\section*{Signal-to-distortion ratio of an ideal envelope limiter}

\subsection*{1. Premises and conventions}

An OFDM transmitter is described by its complex envelope $x(t)=r(t)e^{i\theta(t)}$, with $r\ge 0$. The time $t$ may be continuous or a sample index. An asterisk denotes complex conjugation and $E[\cdot]$ an ensemble mean.

\textbf{P1. Input.} The process $x(t)$ is stationary, zero-mean, jointly Gaussian and circular. Circular means $E[x(t)x(t')]=0$ for all $t,t'$. The mean power is
\begin{equation}
P=E[|x(t)|^2]>0 .
\end{equation}

\textbf{P2. Limiter.} The device has no memory, preserves phase, has unit gain up to the envelope $A_m$, and holds the envelope at $A_m$ above it:
\begin{equation}
y=f(r)e^{i\theta},\qquad f(r)=\min(r,A_m),\qquad A_m>0 .
\label{lim}
\end{equation}

\textbf{P3. Back-off.} Clipping back-off refers the squared clipping envelope to the mean power at the limiter \emph{input}:
\begin{equation}
g^2=\frac{A_m^2}{P},\qquad \mathrm{BO}=10\log_{10}g^2\ \text{dB}.
\label{bo}
\end{equation}
If the physical carrier signal is $\mathrm{Re}[x e^{i\omega t}]$, its mean-square value over a carrier cycle is $|x|^2/2$. The factor $1/2$ enters both $A_m^2$ and $P$ and cancels in $g^2$.

\textbf{P4. Signal and distortion.} The output is split as
\begin{equation}
y(t)=a\,x(t)+d(t),\qquad a=\frac{E[y(t)x^*(t)]}{P}.
\label{split}
\end{equation}
The term $ax$ is the signal and $d$ the distortion. The total signal-to-distortion ratio is
\begin{equation}
\mathrm{SDR}=\frac{a^2P}{E[|d|^2]} .
\label{def}
\end{equation}
``Total'' means that the distortion power is counted at all frequencies, inside and outside the OFDM channel. All means exist because $|y|\le|x|$ and $E[|x|^2]$ is finite.

\subsection*{2. Why this split separates signal from distortion}

\textbf{Same instant.} The definition of $a$ gives
\begin{equation}
E[d\,x^*]=E[yx^*]-aE[|x|^2]=0 .
\label{orth}
\end{equation}
By \eqref{lim}, $yx^*=f(r)r$ is real and non-negative, so $a$ is real and non-negative.

\textbf{Different instants.} Write $x_1=x(t)$, $x_2=x(t')$, and likewise for $y$ and $d$. Let
\begin{equation}
c=\frac{E[x_2x_1^*]}{P},\qquad w=x_2-c\,x_1 .
\end{equation}
Then $E[wx_1^*]=0$ by the choice of $c$, and $E[wx_1]=0$ by circularity. The two relations together make the real and imaginary parts of $w$ uncorrelated with those of $x_1$. Since $w$ and $x_1$ are jointly Gaussian, they are independent. As $y_1$ depends on $x_1$ alone and $E[w]=0$,
\begin{equation}
E[y_1x_2^*]=c^*E[y_1x_1^*]+E[y_1]\,E[w^*]=c^*aP=a\,E[x_1x_2^*].
\end{equation}
Subtracting $aE[x_1x_2^*]$ gives
\begin{equation}
E[d(t)x^*(t')]=0\quad\text{for all }t,t' .
\label{lag}
\end{equation}
This is Bussgang's theorem for the circular Gaussian case.

\textbf{Spectrum.} Insert \eqref{split} into $E[y_1y_2^*]$. Both cross terms vanish by \eqref{lag}, so
\begin{equation}
E[y_1y_2^*]=a^2E[x_1x_2^*]+E[d_1d_2^*].
\label{corr}
\end{equation}
When spectral densities exist, a Fourier transform over $t-t'$ gives $S_y=a^2S_x+S_d$, with $S_d\ge0$. If $S_x$ lies wholly inside the channel, the distortion power in the channel is at most the total distortion power. The ratio of signal to distortion inside the channel is then at least the total SDR.

\textbf{Power balance.} At $t=t'$, \eqref{corr} becomes
\begin{equation}
E[|d|^2]=E[|y|^2]-a^2P .
\end{equation}
With the normalised output power $q=E[|y|^2]/P$, definition \eqref{def} reads
\begin{equation}
\mathrm{SDR}=\frac{a^2}{q-a^2}.
\label{sdrq}
\end{equation}
Two averages remain: $a$ and $q$.

\subsection*{3. Envelope density}

By circularity, the real and imaginary parts of $x$ are independent Gaussians, each of variance $P/2$. Their joint density is
\begin{equation}
\frac{1}{\pi P}\exp\!\left(-\frac{r^2}{P}\right).
\end{equation}
The area element is $r\,dr\,d\theta$. Integration over $\theta$ from $0$ to $2\pi$ leaves the Rayleigh density $(2r/P)e^{-r^2/P}$. In the scaled envelope $s=r/\sqrt P$ this is
\begin{equation}
p(s)=2s\,e^{-s^2},\qquad s\ge0 .
\label{ray}
\end{equation}
The limiter becomes $f/\sqrt P=\min(s,g)$. Hence
\begin{equation}
a=\int_0^\infty s\min(s,g)\,p(s)\,ds,\qquad
q=\int_0^\infty \min(s,g)^2\,p(s)\,ds .
\label{means}
\end{equation}
Both depend on $g$ alone, and so does the SDR.

\subsection*{4. Three integrals}

Split each integral in \eqref{means} at $s=g$. Three pieces are needed.

\textbf{Clipping probability.} Since $2se^{-s^2}=-\frac{d}{ds}e^{-s^2}$,
\begin{equation}
T=\int_g^\infty 2s\,e^{-s^2}ds=e^{-g^2}.
\label{T}
\end{equation}

\textbf{Power below the clipping level.} Substitute $u=s^2$, $du=2s\,ds$, and integrate by parts:
\begin{equation}
M=\int_0^g 2s^3e^{-s^2}ds=\int_0^{g^2}u\,e^{-u}du
=1-(1+g^2)e^{-g^2}.
\label{M}
\end{equation}

\textbf{First moment above the clipping level.} Integrate by parts with the factors $s$ and $2se^{-s^2}$:
\begin{equation}
B=\int_g^\infty 2s^2e^{-s^2}ds
=\Bigl[-s\,e^{-s^2}\Bigr]_g^\infty+\int_g^\infty e^{-s^2}ds .
\end{equation}
With $\mathrm{erfc}(g)=\frac{2}{\sqrt\pi}\int_g^\infty e^{-s^2}ds$,
\begin{equation}
B=g\,e^{-g^2}+\frac{\sqrt\pi}{2}\,\mathrm{erfc}(g).
\label{B}
\end{equation}

\subsection*{5. Correlated gain, output power and result}

\textbf{Gain.} Below $g$ the integrand of $a$ is $s^2p(s)$; above $g$ it is $g\,s\,p(s)$. Therefore $a=M+gB$. The terms $-g^2e^{-g^2}$ from $M$ and $+g^2e^{-g^2}$ from $gB$ cancel:
\begin{equation}
a=1-e^{-g^2}+\frac{\sqrt\pi}{2}\,g\,\mathrm{erfc}(g).
\label{a}
\end{equation}

\textbf{Output power.} Below $g$ the integrand of $q$ is $s^2p(s)$; above $g$ it is $g^2p(s)$. Therefore
\begin{equation}
q=M+g^2T=1-e^{-g^2}.
\label{q}
\end{equation}

\textbf{Result.} Insertion into \eqref{sdrq} gives
\begin{equation}
\boxed{\;\mathrm{SDR}=\frac{a^2}{1-e^{-g^2}-a^2},\qquad
a=1-e^{-g^2}+\frac{\sqrt\pi}{2}\,g\,\mathrm{erfc}(g)\;}
\label{res}
\end{equation}

\textbf{The denominator is positive.} Let $D=q-a^2$ be the distortion power divided by $P$. Then
\begin{equation}
D=\int_0^\infty\bigl[\min(s,g)-a s\bigr]^2p(s)\,ds .
\end{equation}
The bracket could vanish for all $0<s<g$ if $a=1$, but with $a=1$ it equals $g-s\ne0$ for $s>g$. Hence $D>0$ for every finite $g>0$.

\textbf{Gain after the limiter.} A linear gain $G\neq0$ that is flat in frequency turns $ax+d$ into $Gax+Gd$. Both powers in \eqref{def} acquire the factor $|G|^2$, and the SDR is unchanged.

\subsection*{6. Distortion and clipping error}

The clipping error $y-x$ differs from $d$ because it also contains the loss of correlated gain. For any complex reference gain $\alpha$,
\begin{equation}
y-\alpha x=d+(a-\alpha)x .
\end{equation}
The cross terms vanish by \eqref{orth}, so
\begin{equation}
\frac{E[|y-\alpha x|^2]}{P}=D+|a-\alpha|^2 .
\label{ls}
\end{equation}
The minimum lies at $\alpha=a$: the correlated gain is the least-squares gain, and $D$ is the residual. Setting $\alpha=1$ gives the normalised clipping error
\begin{equation}
\epsilon=D+(1-a)^2=q-2a+1=e^{-g^2}-\sqrt\pi\,g\,\mathrm{erfc}(g).
\label{eps}
\end{equation}
Since $a<1$ for finite $g$ (the factor $\min(s,g)$ in \eqref{means} is below $s$ for $s>g$), $\epsilon>D$. A ratio formed with $\epsilon$ in place of $D$ counts a plain gain change as distortion.

\subsection*{7. Dependence on back-off}

\textbf{Monotonic growth.} Let $\rho^2=a^2/q$. Then $\mathrm{SDR}=\rho^2/(1-\rho^2)$, which increases with $\rho^2$ on $0<\rho^2<1$. Differentiating \eqref{a} and \eqref{q} gives
\begin{equation}
\frac{da}{dg}=B,\qquad \frac{dq}{dg}=2gT .
\end{equation}
By the quotient rule,
\begin{equation}
\frac{d\rho^2}{dg}=\frac{2a\,(Bq-a\,gT)}{q^2}.
\end{equation}
Insert $q=M+g^2T$ and $a=M+gB$. The terms $g^2TB$ cancel, which leaves $Bq-agT=M(B-gT)$. By \eqref{B}, $B-gT=\frac{\sqrt\pi}{2}\mathrm{erfc}(g)$, so
\begin{equation}
\frac{d\rho^2}{dg}=\frac{\sqrt\pi\,a\,M\,\mathrm{erfc}(g)}{q^2}>0 .
\label{mono}
\end{equation}
More back-off gives a higher SDR at every $g$.

\textbf{Deep clipping, $g\to0$.} Here $q/g^2\to1$. In $a/g$ the term $(1-e^{-g^2})/g$ tends to zero and $\mathrm{erfc}(g)\to1$, so $a/g\to\sqrt\pi/2$. Dividing numerator and denominator of \eqref{res} by $g^2$,
\begin{equation}
\mathrm{SDR}\to\frac{\pi/4}{1-\pi/4}=\frac{\pi}{4-\pi}.
\label{floor}
\end{equation}

\textbf{Rare clipping, $g\to\infty$.} One integration by parts of $\int_g^\infty e^{-s^2}ds$ turns \eqref{eps} into
\begin{equation}
\epsilon=g\int_g^\infty\frac{e^{-s^2}}{s^2}\,ds .
\label{tail}
\end{equation}
A second one gives
\begin{equation}
\epsilon=\frac{e^{-g^2}}{2g^2}-\frac{3g}{2}\int_g^\infty\frac{e^{-s^2}}{s^4}\,ds .
\label{tail2}
\end{equation}
In the last integral write $e^{-s^2}/s^4=(s\,e^{-s^2})/s^5$ and replace $s^{-5}$ by its largest value $g^{-5}$. The subtracted term is then at most $3e^{-g^2}/(4g^4)$, smaller than the first by a factor of order $1/g^2$. Further, $0<1-a<e^{-g^2}$ by \eqref{a}, so $(1-a)^2<e^{-2g^2}$, which also vanishes relative to the first term. Hence $D=\epsilon-(1-a)^2$ has the leading form $e^{-g^2}/(2g^2)$. With $a\to1$,
\begin{equation}
\mathrm{SDR}\sim 2g^2e^{g^2}\qquad(g\to\infty).
\label{asym}
\end{equation}

\textbf{Design consequence.} The SDR is continuous and rises strictly from $\pi/(4-\pi)$ without bound. Each target above $\pi/(4-\pi)$ therefore fixes exactly one back-off.

\subsection*{8. Illustration: OFDM transmitter at 6 dB clipping back-off}

Given: $\mathrm{BO}=$ 6 dB at the limiter input, with premises P1 to P4.

\textbf{Step 1, clipping level.} From \eqref{bo}, $g^2=$ 3.9811 and $g=$ 1.9953. The envelope exceeds $A_m$ with probability $e^{-g^2}$, which is 1.87\%.

\textbf{Step 2, gain.} From \eqref{a}, $a=$ 0.98978, so $a^2=$ 0.97967. The correlated signal power changes by -0.089 dB.

\textbf{Step 3, output power.} From \eqref{q}, $q=$ 0.98133. Referred to the mean \emph{output} power, the clipping level lies at $g^2/q$, or 6.08 dB.

\textbf{Step 4, distortion.} The difference $D=q-a^2$ is 0.167\% of the input power. The clipping error $\epsilon$ of \eqref{eps} is 0.177\%; the excess over $D$ is the gain change $(1-a)^2$.

\textbf{Step 5, ratio.} From \eqref{res}, $\mathrm{SDR}=a^2/D=$ 587, that is,
\begin{equation}
10\log_{10}\mathrm{SDR}=\text{27.7 dB}.
\end{equation}
The leading form \eqref{asym} gives 26.3 dB at the same $g$, below the full result. The total signal-to-distortion ratio of this transmitter model at 6 dB clipping back-off is 27.7 dB.

Step 5 evaluates \eqref{res} at a single back-off; the figure shows the same total SDR as a function of BO under premises P1 to P4, together with the leading form \eqref{asym}. The full result rises from the deep-clipping limit \eqref{floor}, 5.6 dB, and the leading form approaches it from below as clipping becomes rare.

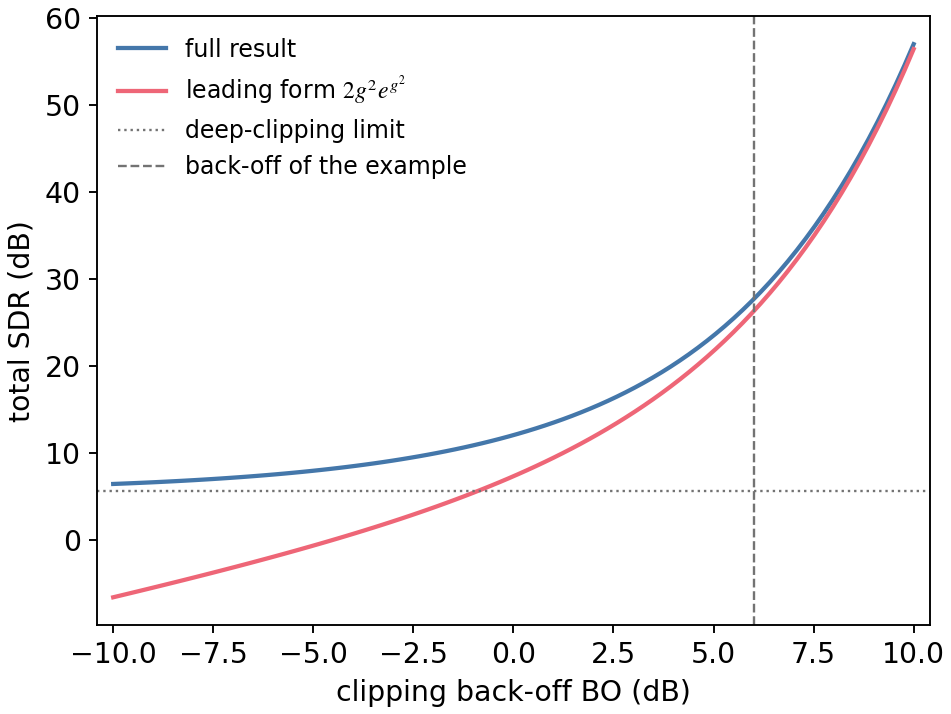

